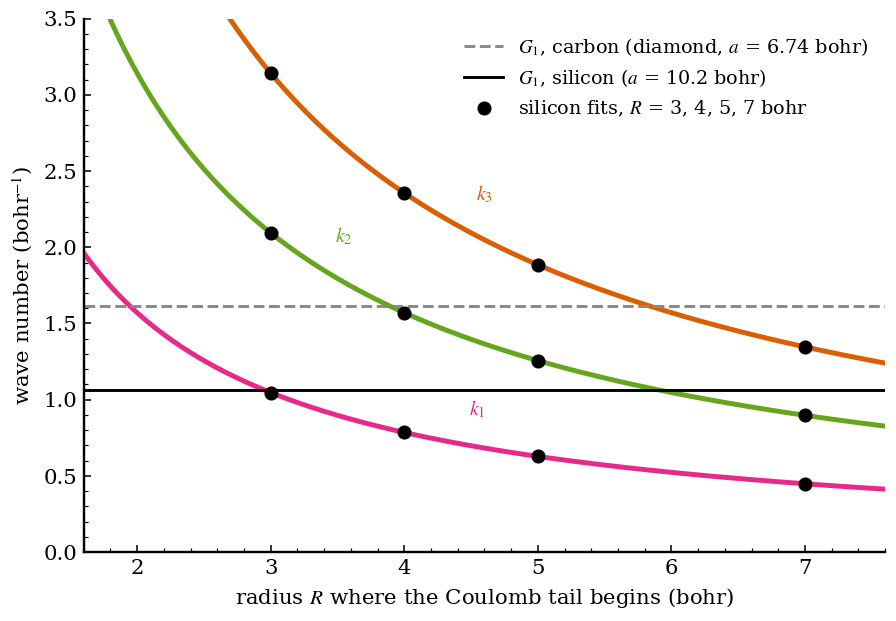

> *I'm fitting a local pseudopotential to the density and pressure of bulk silicon. How do I get R from this plot, and can I keep the same R for diamond?*

For silicon, take **R = 4 bohr**, with 5 as a good alternative. For diamond, don't keep it: start near 2.6. Here is how to get there.

**What to count**

Beyond $R$ your potential $v(r)$ is exactly $-Z/r$, with $Z$ the ionic charge. Inside, it is $r\,v(r)+Z$ that you write as a ramp, $Z(1-r/R)$, plus a sine series. The coefficient of sine number $n$ is set by the form factor $v(q)$ at $q=k_n=n\pi/R$. So each coloured curve shows where one unknown sits.

The crystal density supplies data only at reciprocal-lattice vectors, and the shortest has length $G_1$. Unknowns well below the horizontal line of your material get little help from the density. The pressure adds one condition, so you can afford about one such unknown.

**Upper limit for silicon**

Draw a vertical line at your candidate $R$ and count the coloured curves it meets below the black line. The count goes from one to two where the green curve crosses black. Read that radius off the axis: it is your ceiling. You can check it with $k_2=G_1$. In the diamond structure $G_1=2\pi\sqrt3/a$, so

$$R_{\max}=\frac{2\pi}{G_1}=\frac{a}{\sqrt3}.$$

The bond length is $\sqrt3\,a/4$, which makes the ceiling exactly 4/3 of a bond. The non-Coulomb region may therefore reach past the neighbouring nucleus before you run out of conditions.

Without the pressure, the magenta crossing would be the limit, at half that radius. That is what the one extra condition buys you.

Treat these crossings as guides, not cliffs. An unknown just under the line is still well supported by the data at $G_1$; support fades as it sinks deeper.

**Lower limit for silicon**

Small $R$ spreads the curves apart, so fewer sines fit into the range covered by data. How many you need can't be read from the plot; it takes trial fits. These are for the black dots, with a density-functional reference in a modest plane-wave basis:

| $R$ (bohr) | misfit (Ha per cell) | $v_{\rm nc}(0)$ (Ha bohr³) |
|---|---|---|
| 3 | 0.0108 | 25.8 |
| 4 | 0.0026 | 27.2 |
| 5 | 0.0023 | 27.4 |
| 7 | 0.0021 | 31.3 |

The misfit is an energy measure of the distance from the potential that the density asks for. $v_{\rm nc}(0)$ is what remains of $v(q)$ at $q\to0$ once the Coulomb part $-4\pi Z/q^2$ is removed, so it lies at the far end of the gap below $G_1$.

Going from 3 to 4 cuts the misfit by a factor of about four. Going from 5 to 7 gains only 0.0002 Ha, while $v_{\rm nc}(0)$ moves by 14%. Now look at the column of dots at $R=7$: two of them lie under the black line, against one at $R=5$. The pressure is still only one condition, so the pair is poorly pinned down.

Between 4 and 5 the choice is about noise. In a plain least-squares fit without the pressure, the worst-case amplification of data errors is about 3.4 at $R=4$ and 8.3 at $R=5$. I'd give up 0.0003 Ha of misfit for that. If your form-factor data are very clean, 5 is fine.

**Moving to diamond**

The coloured curves contain only $\pi$ and $R$, so they stay put when you change element. Only the horizontal line moves. Use the dashed one and find the green dot at $R=4$: it has already slipped just below. Your comfortable silicon setting sits right at diamond's ceiling.

To keep the unknowns in the same places relative to $G_1$, hold $R/a$ fixed:

$$R_{\rm C}\approx4\times\frac{6.74}{10.2}\approx2.6\ \text{bohr}.$$

That carries over the geometry, not the quality of the fit. Carbon's form factor may need more sines, so run trial fits at, say, 2.6, 3.0 and 3.4 bohr. Take the smallest $R$ after which the misfit stops falling appreciably, and check that $v_{\rm nc}(0)$ holds still there.